\section*{Laplacian-free form of the Lee--Yang--Parr correlation functional}

\subsection*{Statement}

Hartree atomic units are used, with lengths in bohr and energies in hartree. The system is a closed shell: each spin carries half of the electron density $n(\mathbf r)\ge 0$, whose integral is finite. An integral without limits extends over all space, and a prime denotes a derivative with respect to $n$. Differentials are written with an upright $\mathrm d$, to separate them from the constant $d$.

The closed-shell Lee--Yang--Parr (LYP) correlation energy is defined by
\begin{equation}
E_c[n]=-a\int\frac{1}{1+d\,n^{-1/3}}\Big\{n+b\,n^{-2/3}\Big[C_Fn^{5/3}-2t_W+\frac19t_W+\frac1{18}\nabla^2n\Big]e^{-c\,n^{-1/3}}\Big\}\,\mathrm d^3r ,
\label{eq:def}
\end{equation}
where
\begin{equation}
t_W=\frac18\,\frac{|\nabla n|^2}{n}-\frac18\,\nabla^2n ,\qquad C_F=\frac3{10}\,(3\pi^2)^{2/3}.
\label{eq:tw}
\end{equation}
The constants $a=0.04918$, $b=0.132$, $c=0.2533$ and $d=0.349$ are part of the definition. Introduce the two functions of the density
\begin{equation}
g=\frac{n^{-2/3}\,e^{-c\,n^{-1/3}}}{1+d\,n^{-1/3}},\qquad
\delta=c\,n^{-1/3}+\frac{d\,n^{-1/3}}{1+d\,n^{-1/3}} .
\label{eq:gdelta}
\end{equation}

\textbf{Result.} The energy \eqref{eq:def} can be written without the Laplacian of the density, as
\begin{equation}
E_c[n]=-a\int\frac{n}{1+d\,n^{-1/3}}\,\mathrm d^3r
-ab\int g\,\Big[C_Fn^{5/3}-\frac{3+7\delta}{72}\,\frac{|\nabla n|^2}{n}\Big]\mathrm d^3r .
\label{eq:result}
\end{equation}
The integrand depends on $n$ and $|\nabla n|$, so the functional has the form of a generalized gradient approximation. Equation \eqref{eq:result} holds under either of the following conditions.

\begin{itemize}
\item[(A)] The density is positive and twice continuously differentiable except at finitely many points $\mathbf R_A$, the nuclei. Near each nucleus $n$ and $|\nabla n|$ are bounded and $|\nabla^2n|\le C/|\mathbf r-\mathbf R_A|$. Outside some sphere, $n$, $|\nabla n|$ and $|\nabla^2n|$ are at most $Ce^{-\gamma r}$. Here $C$ and $\gamma$ are positive constants.
\item[(B)] The density and its Laplacian, taken in the sense of distributions, are square integrable. That is, $n$ belongs to the Sobolev space $H^2(\mathbb R^3)$.
\end{itemize}

Since $g$ and $\delta$ are positive, the gradient term of \eqref{eq:result} is non-negative: it raises $E_c$ above the sum of the two terms without a gradient.

The first derivation uses (A) and the divergence theorem; it also gives the difference between the two forms in a finite region. The second uses (B) and the calculus of variations; it also shows that the coefficient of $|\nabla n|^2$ is unique and gives the correlation potential.

\subsection*{Notation and bounds common to both derivations}

Inserting \eqref{eq:tw} into the square bracket of \eqref{eq:def} collects the derivative terms:
\begin{equation}
-\frac{17}{9}t_W+\frac1{18}\nabla^2n
=-\frac{17}{72}\frac{|\nabla n|^2}{n}+\Big(\frac{17}{72}+\frac{4}{72}\Big)\nabla^2n
=-\frac{17}{72}\frac{|\nabla n|^2}{n}+\frac7{24}\nabla^2n .
\label{eq:collect}
\end{equation}
With $x=n^{-1/3}$ the definition therefore reads
\begin{equation}
E_c[n]=\int e_0(n)\,\mathrm d^3r-ab\,K[n],\qquad
e_0=-a\,n\,\frac{1+b\,C_F\,e^{-cx}}{1+d\,x},
\label{eq:split}
\end{equation}
where
\begin{equation}
K[n]=\int\big[p(n)\,|\nabla n|^2+q(n)\,\nabla^2n\big]\,\mathrm d^3r,\qquad
p=-\frac{17\,g}{72\,n},\qquad q=\frac{7\,g}{24}.
\label{eq:K}
\end{equation}
The term $e_0$ is the same in \eqref{eq:def} and \eqref{eq:result}, and it is integrable because $|e_0|\le a(1+bC_F)\,n$. What has to be proved is thus
\begin{equation}
K[n]=\int h(n)\,|\nabla n|^2\,\mathrm d^3r,\qquad h=-\frac{(3+7\delta)\,g}{72\,n}.
\label{eq:claim}
\end{equation}

Both proofs need bounds on the coefficients. In the variable $x$,
\begin{equation}
g=\frac{x^2e^{-cx}}{1+d\,x},\qquad \frac1n=x^3,\qquad
\frac{\mathrm d}{\mathrm dn}=-\frac{x^4}{3}\,\frac{\mathrm d}{\mathrm dx}.
\label{eq:x}
\end{equation}
Each of $g$, $p$, $q$ and $h$ is $e^{-cx}$ times a polynomial in $x$, divided by a power of $1+d\,x$, and differentiation with respect to $n$ preserves this form. For positive $c$ and $d$, such a function is bounded on $0\le x<\infty$ and tends to zero as $x\to\infty$, that is, as $n\to0$. Set equal to zero for $n\le0$, the four functions are therefore infinitely differentiable on the whole real line, and each derivative is bounded. Let $M$ be a common bound on the moduli of the four functions and of their first derivatives.

\subsection*{First derivation: a local identity and the divergence theorem}

Let the density satisfy (A).

\textbf{Step 1: the derivative of $g$.} The logarithm of $g$ is
\begin{equation}
\ln g=-\frac23\ln n-c\,n^{-1/3}-\ln\big(1+d\,n^{-1/3}\big).
\end{equation}
The operator $n\,\mathrm d/\mathrm dn$ turns $n^{-1/3}$ into $-\frac13n^{-1/3}$, so
\begin{equation}
\frac{n\,g'}{g}=-\frac23+\frac13\,c\,n^{-1/3}+\frac13\,\frac{d\,n^{-1/3}}{1+d\,n^{-1/3}}=\frac{\delta-2}{3}.
\label{eq:logder}
\end{equation}

\textbf{Step 2: the local identity.} Away from the nuclei, the product and chain rules give $\nabla\cdot(g\nabla n)=g\nabla^2n+g'|\nabla n|^2$. With \eqref{eq:logder} this becomes
\begin{equation}
g\,\nabla^2n=\nabla\cdot(g\nabla n)+\frac{2-\delta}{3}\,\frac{g\,|\nabla n|^2}{n}.
\end{equation}
Multiplying by $7/24$ and adding $p|\nabla n|^2$ gives the integrand of $K$:
\begin{equation}
p\,|\nabla n|^2+q\,\nabla^2n
=\frac{-17+7(2-\delta)}{72}\,\frac{g\,|\nabla n|^2}{n}+\frac7{24}\,\nabla\cdot(g\nabla n).
\label{eq:local}
\end{equation}
The numerator is $-(3+7\delta)$, so the first term on the right is $h|\nabla n|^2$. Let $e_{\mathrm L}$ and $e_{\mathrm G}$ be the complete integrands of \eqref{eq:def} and \eqref{eq:result}, prefactors included. They differ by a divergence:
\begin{equation}
e_{\mathrm L}-e_{\mathrm G}=-\frac{7ab}{24}\,\nabla\cdot(g\nabla n).
\label{eq:div}
\end{equation}

\textbf{Step 3: the nuclei.} Take a bounded region $\Omega$ with a smooth boundary that passes through no nucleus, and remove a ball of radius $\varepsilon$ around each nucleus inside it. The field $g\nabla n$ is continuously differentiable in what remains, so the divergence theorem applies there. The flux through one small sphere $S_\varepsilon$ obeys
\begin{equation}
\Big|\oint_{S_\varepsilon}g\,\nabla n\cdot\mathrm d\mathbf S\Big|\le4\pi\varepsilon^2M\,\sup_{S_\varepsilon}|\nabla n| ,
\end{equation}
and it vanishes as $\varepsilon\to0$ because the gradient is bounded. The volume integrals converge in the same limit, since the coefficients are bounded and $1/|\mathbf r-\mathbf R_A|$ is locally integrable in three dimensions. With $\mathrm d\mathbf S$ pointing outward, it follows that
\begin{equation}
\int_\Omega(e_{\mathrm L}-e_{\mathrm G})\,\mathrm d^3r=-\frac{7ab}{24}\oint_{\partial\Omega}g\,\nabla n\cdot\mathrm d\mathbf S .
\label{eq:region}
\end{equation}

\textbf{Step 4: the surface at infinity.} Let $\Omega$ be a ball of large radius $L$ about the origin. By (A), the surface integral in \eqref{eq:region} is at most $4\pi L^2MCe^{-\gamma L}$ in modulus, which tends to zero as $L\to\infty$. The same exponential bound makes $e_{\mathrm L}$ and $e_{\mathrm G}$ absolutely integrable at large distance. Their integrals over all space are therefore equal, which proves \eqref{eq:result}.

\subsection*{Second derivation: matching of functional derivatives}

This derivation starts from an unknown coefficient. It seeks a continuously differentiable function $k(n)$ for which
\begin{equation}
T[n]=\int k(n)\,|\nabla n|^2\,\mathrm d^3r
\end{equation}
equals $K[n]$ for all densities that satisfy (B), with no normalization imposed. Steps 1 to 3 find the one possible $k$, and Steps 4 and 5 show that it succeeds.

\textbf{Step 1: first variations.} Let $n$ be smooth, and let $\eta$ be a smooth function that vanishes outside a bounded set. The functional derivative $V_F$ of a functional $F$ is defined by
\begin{equation}
\frac{\mathrm d}{\mathrm d\epsilon}F[n+\epsilon\eta]\Big|_{\epsilon=0}=\int V_F\,\eta\,\mathrm d^3r .
\label{eq:var}
\end{equation}
For an integrand $\mathcal L(n,\nabla n,\nabla^2n)$ it is the Euler--Lagrange expression
\begin{equation}
V_F=\frac{\partial\mathcal L}{\partial n}-\nabla\cdot\frac{\partial\mathcal L}{\partial(\nabla n)}+\nabla^2\frac{\partial\mathcal L}{\partial(\nabla^2n)} .
\end{equation}
Applied to $T$, it gives
\begin{equation}
V_T=k'|\nabla n|^2-2\nabla\cdot(k\nabla n)=-k'\,|\nabla n|^2-2k\,\nabla^2n .
\label{eq:VT}
\end{equation}
The term $p|\nabla n|^2$ of $K$ contributes the same expression with $p$ in place of $k$. The term $q\nabla^2n$ contributes
\begin{equation}
q'\,\nabla^2n+\nabla^2q(n)=2q'\,\nabla^2n+q''\,|\nabla n|^2 .
\end{equation}
The sum of the two contributions is
\begin{equation}
V_K=-(p'-q'')\,|\nabla n|^2-2(p-q')\,\nabla^2n .
\label{eq:VK}
\end{equation}

\textbf{Step 2: the matching condition.} If $T$ and $K$ are equal, their functional derivatives agree at every point for every smooth positive density that satisfies (B). Choose a Gaussian density with an arbitrary peak value $n_*>0$. At its centre $\nabla n=0$ and $\nabla^2n\ne0$, so \eqref{eq:VT} and \eqref{eq:VK} require $k(n_*)=p(n_*)-q'(n_*)$. Since $n_*$ is arbitrary,
\begin{equation}
k=p-q'
\label{eq:match}
\end{equation}
is necessary, and there is at most one solution. Differentiating \eqref{eq:match} gives $k'=p'-q''$, so the coefficients of $|\nabla n|^2$ agree as well. With this choice $V_T=V_K$ for every smooth function.

\textbf{Step 3: the coefficient.} From \eqref{eq:x},
\begin{equation}
\frac{\mathrm dg}{\mathrm dx}=g\,\Big(\frac2x-c-\frac{d}{1+d\,x}\Big)=\frac{(2-\delta)\,g}{x},
\qquad q'=-\frac{7}{72}\,(2-\delta)\,x^3g .
\end{equation}
With $p=-\frac{17}{72}x^3g$, the condition \eqref{eq:match} yields
\begin{equation}
k=\frac{-17+14-7\delta}{72}\,x^3g=-\frac{(3+7\delta)\,g}{72\,n}=h .
\end{equation}
The relation $h=p-q'$ extends to $n\le0$, where all three functions vanish.

\textbf{Step 4: from equal derivatives to equal values.} Put $k=h$ and $D=K-T$. Let $m$ be a smooth real function that vanishes outside a bounded set, and consider the path $\lambda m$ with $0\le\lambda\le1$. The coefficients are smooth on the whole real line, so $D[\lambda m]$ is differentiable in $\lambda$. The function $m$ is itself an admissible $\eta$ in \eqref{eq:var}, and hence
\begin{equation}
\frac{\mathrm d}{\mathrm d\lambda}D[\lambda m]=\int(V_K-V_T)\big|_{\lambda m}\;m\,\mathrm d^3r=0 .
\end{equation}
Both $K$ and $T$ vanish for the zero function. Therefore $D[m]=D[0]=0$.

\textbf{Step 5: extension to condition (B).} Write $\|\cdot\|_2$ for the $L^2$ norm and $\|\cdot\|_\infty$ for the supremum norm, and give $H^2(\mathbb R^3)$ the norm $\|n\|_2+\|\nabla^2n\|_2$. Three standard properties of this space are used. Smooth functions that vanish outside bounded sets are dense in it. Its norm controls the gradient, through $\|\nabla n\|_2^2\le\|n\|_2\|\nabla^2n\|_2$. By the Sobolev embedding theorem in three dimensions, $\|n\|_\infty$ is at most a constant times its norm.

The mean value theorem gives $|q(n)-q(m)|\le M|n-m|$ and, because $q(0)=0$, also $|q(m)|\le M|m|$. The Cauchy--Schwarz inequality then gives
\begin{equation}
\Big|\int\big[q(n)\nabla^2n-q(m)\nabla^2m\big]\mathrm d^3r\Big|
\le M\|n-m\|_2\,\|\nabla^2n\|_2+M\|m\|_2\,\|\nabla^2(n-m)\|_2 .
\end{equation}
In the same way, for $f=p$ or $f=h$,
\begin{equation}
\Big|\int\big[f(n)|\nabla n|^2-f(m)|\nabla m|^2\big]\mathrm d^3r\Big|
\le M\|n-m\|_\infty\|\nabla n\|_2^2+M\|\nabla(n-m)\|_2\,\|\nabla(n+m)\|_2 .
\end{equation}
Let $m$ run through a sequence of the functions of Step 4 that converges to $n$ in $H^2$. Both right-hand sides tend to zero, so $D[n]=\lim D[m]=0$. This is \eqref{eq:claim}, and it proves \eqref{eq:result} under (B).

\textbf{The potential.} Where the density is smooth and positive, \eqref{eq:split} and \eqref{eq:VT} give the correlation potential as $v_c=e_0'+ab\,(h'|\nabla n|^2+2h\nabla^2n)$. Put $u=d\,x/(1+d\,x)$, so that $\delta=cx+u$. Then
\begin{equation}
n\,\delta'=-\frac{\delta-u^2}{3},\qquad
\Big(\frac gn\Big)'=\frac{(\delta-5)\,g}{3n^2},\qquad
h'=-\frac{7\delta^2-39\delta-15+7u^2}{216\,n^2}\,g .
\end{equation}
Adding the derivative of $e_0$ gives
\begin{equation}
\begin{split}
v_c={}&-\frac{a}{1+d\,x}\Big[1+\frac u3+b\,C_F\,e^{-cx}\Big(1+\frac\delta3\Big)\Big]\\
&-ab\,g\,\Big[\frac{7\delta^2-39\delta-15+7u^2}{216}\,\frac{|\nabla n|^2}{n^2}+\frac{3+7\delta}{36}\,\frac{\nabla^2n}{n}\Big].
\end{split}
\label{eq:vc}
\end{equation}
The two forms of the energy share this potential, and it contains the Laplacian even though \eqref{eq:result} does not.

\subsection*{What each route assumes}

\textbf{Both routes} take \eqref{eq:def} as a definition, with equal spin densities and a finite electron number. Both use that the Laplacian enters linearly, with a coefficient that is a function of $n$ alone. The positivity of $c$ and $d$ supplies the bound $M$. Neither route uses the numerical values of the four constants, nor any equation that determines the density.

\textbf{The first route} places pointwise conditions on a single density. It needs second derivatives away from the nuclei, a bounded gradient to remove the flux through the small spheres, and decay to remove the flux at infinity. A cusp, at which the gradient is bounded but discontinuous, is admitted. The function $g$ is differentiated once, and no neighbouring density is considered. Because the argument is local, it yields \eqref{eq:div} and \eqref{eq:region}: the two forms assign different energies to a region whenever the flux of $g\nabla n$ through its boundary is nonzero.

\textbf{The second route} places integral conditions on the density, but needs the functional on a whole space of functions. The path $\lambda m$ changes the electron number, and the approximating functions vanish outside bounded sets, so the smooth continuation of the coefficients through $n=0$ is used. The function $g$ is differentiated twice. Derivatives are transferred from the test function $\eta$ in forming the Euler--Lagrange expression, but no surface integral of the physical density is estimated; the density and embedding theorems for $H^2(\mathbb R^3)$ take over that task. The argument concerns integrals over all space, and it yields the uniqueness of $h$ and the potential \eqref{eq:vc}.

\textbf{Relation between the conditions.} Condition (A) implies (B). The square of $1/|\mathbf r-\mathbf R_A|$ is locally integrable in three dimensions, and the exponential tails are square integrable. In Green's second identity with a test function, the terms on the small spheres are of order $\varepsilon^2$, so the pointwise Laplacian is also the distributional one. The converse fails: a density proportional to $(1+r^2)^{-2}$ has a finite integral and satisfies (B), but violates the exponential bound in (A).

\subsection*{A two-centre model of carbon monoxide}

Represent CO by $N=14$ electrons around two nuclei at an assumed separation $R=2.1$ bohr. With $r_{\mathrm C}$ and $r_{\mathrm O}$ the distances from the nuclei, take the model density
\begin{equation}
n=n_0\,e^{-\kappa(r_{\mathrm C}+r_{\mathrm O}-R)},
\label{eq:model}
\end{equation}
with an assumed decay constant $\kappa=1.2$ bohr$^{-1}$. This density treats the two nuclei alike, and the numbers below belong to the model, not to the molecule. It obeys $|\nabla n|\le2\kappa n$ and
\begin{equation}
\nabla^2n=n\,\Big[\kappa^2\,|\nabla(r_{\mathrm C}+r_{\mathrm O})|^2-2\kappa\Big(\frac1{r_{\mathrm C}}+\frac1{r_{\mathrm O}}\Big)\Big],
\end{equation}
so it satisfies (A), and hence (B). Near the carbon nucleus $e_{\mathrm L}$ diverges as $\frac7{12}ab\,\kappa\,n_0\,g(n_0)/r_{\mathrm C}$, and likewise near oxygen, whereas $e_{\mathrm G}$ stays bounded.

Use the prolate spheroidal coordinates $\mu=(r_{\mathrm C}+r_{\mathrm O})/R\ge1$, $\nu=(r_{\mathrm C}-r_{\mathrm O})/R\in[-1,1]$ and the azimuth $\varphi$. The volume element is $(R/2)^3(\mu^2-\nu^2)\,\mathrm d\mu\,\mathrm d\nu\,\mathrm d\varphi$. With $\beta=\kappa R$ the density is $n_0e^{-\beta(\mu-1)}$, and
\begin{equation}
|\nabla n|^2=\frac{4\beta^2(\mu^2-1)\,n^2}{R^2(\mu^2-\nu^2)},\qquad
\nabla^2n=\frac{4\beta\,[\beta(\mu^2-1)-2\mu]\,n}{R^2(\mu^2-\nu^2)} .
\end{equation}
Integration over $\nu$ and $\varphi$ reduces the three kinds of integral, for a coefficient $f(n)$, to
\begin{equation}
\begin{aligned}
\int f\,\mathrm d^3r&=\frac{\pi R^3}{2}\int_1^\infty\Big(\mu^2-\frac13\Big)f\,\mathrm d\mu,\\
\int f\,|\nabla n|^2\,\mathrm d^3r&=2\pi R\beta^2\int_1^\infty(\mu^2-1)\,n^2f\,\mathrm d\mu,\\
\int f\,\nabla^2n\,\mathrm d^3r&=2\pi R\beta\int_1^\infty\big[\beta(\mu^2-1)-2\mu\big]\,n\,f\,\mathrm d\mu .
\end{aligned}
\label{eq:oned}
\end{equation}
The first line with $f=n$ fixes $n_0=N\kappa^3/[\pi(1+\beta+\beta^2/3)]$, which is $1.37$ bohr$^{-3}$. Numerical quadrature of \eqref{eq:oned}, carried out separately for each form, gives the following contributions in hartree.

\begin{center}
\begin{tabular}{lrr}
\hline
Contribution & Form \eqref{eq:def} & Form \eqref{eq:result}\\
\hline
Terms without derivatives & $-0.54523$ & $-0.54523$\\
Term in $|\nabla n|^2$ & $0.10257$ & $0.06642$\\
Term in $\nabla^2n$ & $-0.03615$ & none\\
\hline
$E_c$ & $-0.47881$ & $-0.47881$\\
\hline
\end{tabular}
\end{center}

The two derivative terms of \eqref{eq:def} have opposite signs in this model, and their sum is the single positive gradient term of \eqref{eq:result}. The potential can be checked on the scaled density $\lambda n$. The derivative of \eqref{eq:def} with respect to $\lambda$ at $\lambda=1$ is $-0.58262$ hartree, and $\int n\,v_c\,\mathrm d^3r$ evaluated with \eqref{eq:vc} is $-0.58262$ hartree.

For the spheroid $\Omega$ defined by $\mu\le\mu_0$, the outward flux of $g\nabla n$ is $-2\pi R\beta(\mu_0^2-1)\,g\,n$, with $g$ and $n$ taken on the surface. Equation \eqref{eq:region} becomes
\begin{equation}
\int_\Omega(e_{\mathrm L}-e_{\mathrm G})\,\mathrm d^3r=\frac{7\pi}{12}\,ab\,R\,\beta\,(\mu_0^2-1)\,g\,n\,\Big|_{\mu=\mu_0}.
\label{eq:flux}
\end{equation}
The spheroid with $\mu_0=2$ holds $10.5$ electrons. Its energy is $-0.39626$ hartree from $e_{\mathrm L}$ and $-0.42710$ hartree from $e_{\mathrm G}$, and the difference equals the surface term \eqref{eq:flux}, $0.03085$ hartree. Outside the spheroid the two integrals differ by the opposite amount, so the totals agree.

The energy inside the spheroid from $e_{\mathrm L}$ is compared with that from $e_{\mathrm G}$ in the figure, as a function of $\mu_0$ at fixed $N=14$, $R=2.1$ bohr and $\kappa=1.2$ bohr$^{-1}$. The first lies above the second by the surface term \eqref{eq:flux}, which rises from zero at $\mu_0=1$, passes through a maximum and dies away as the surface moves into the tail of the density. Both energies therefore approach the same total, $E_c=-0.47881$ hartree.

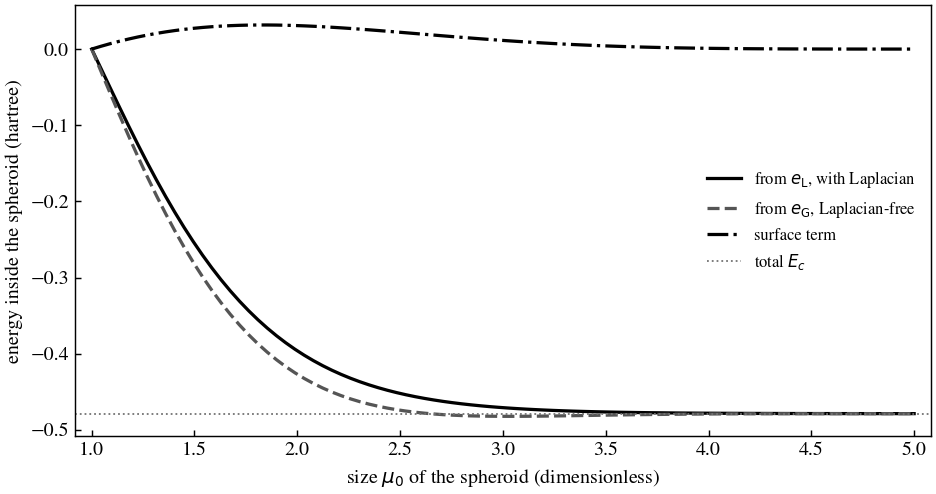

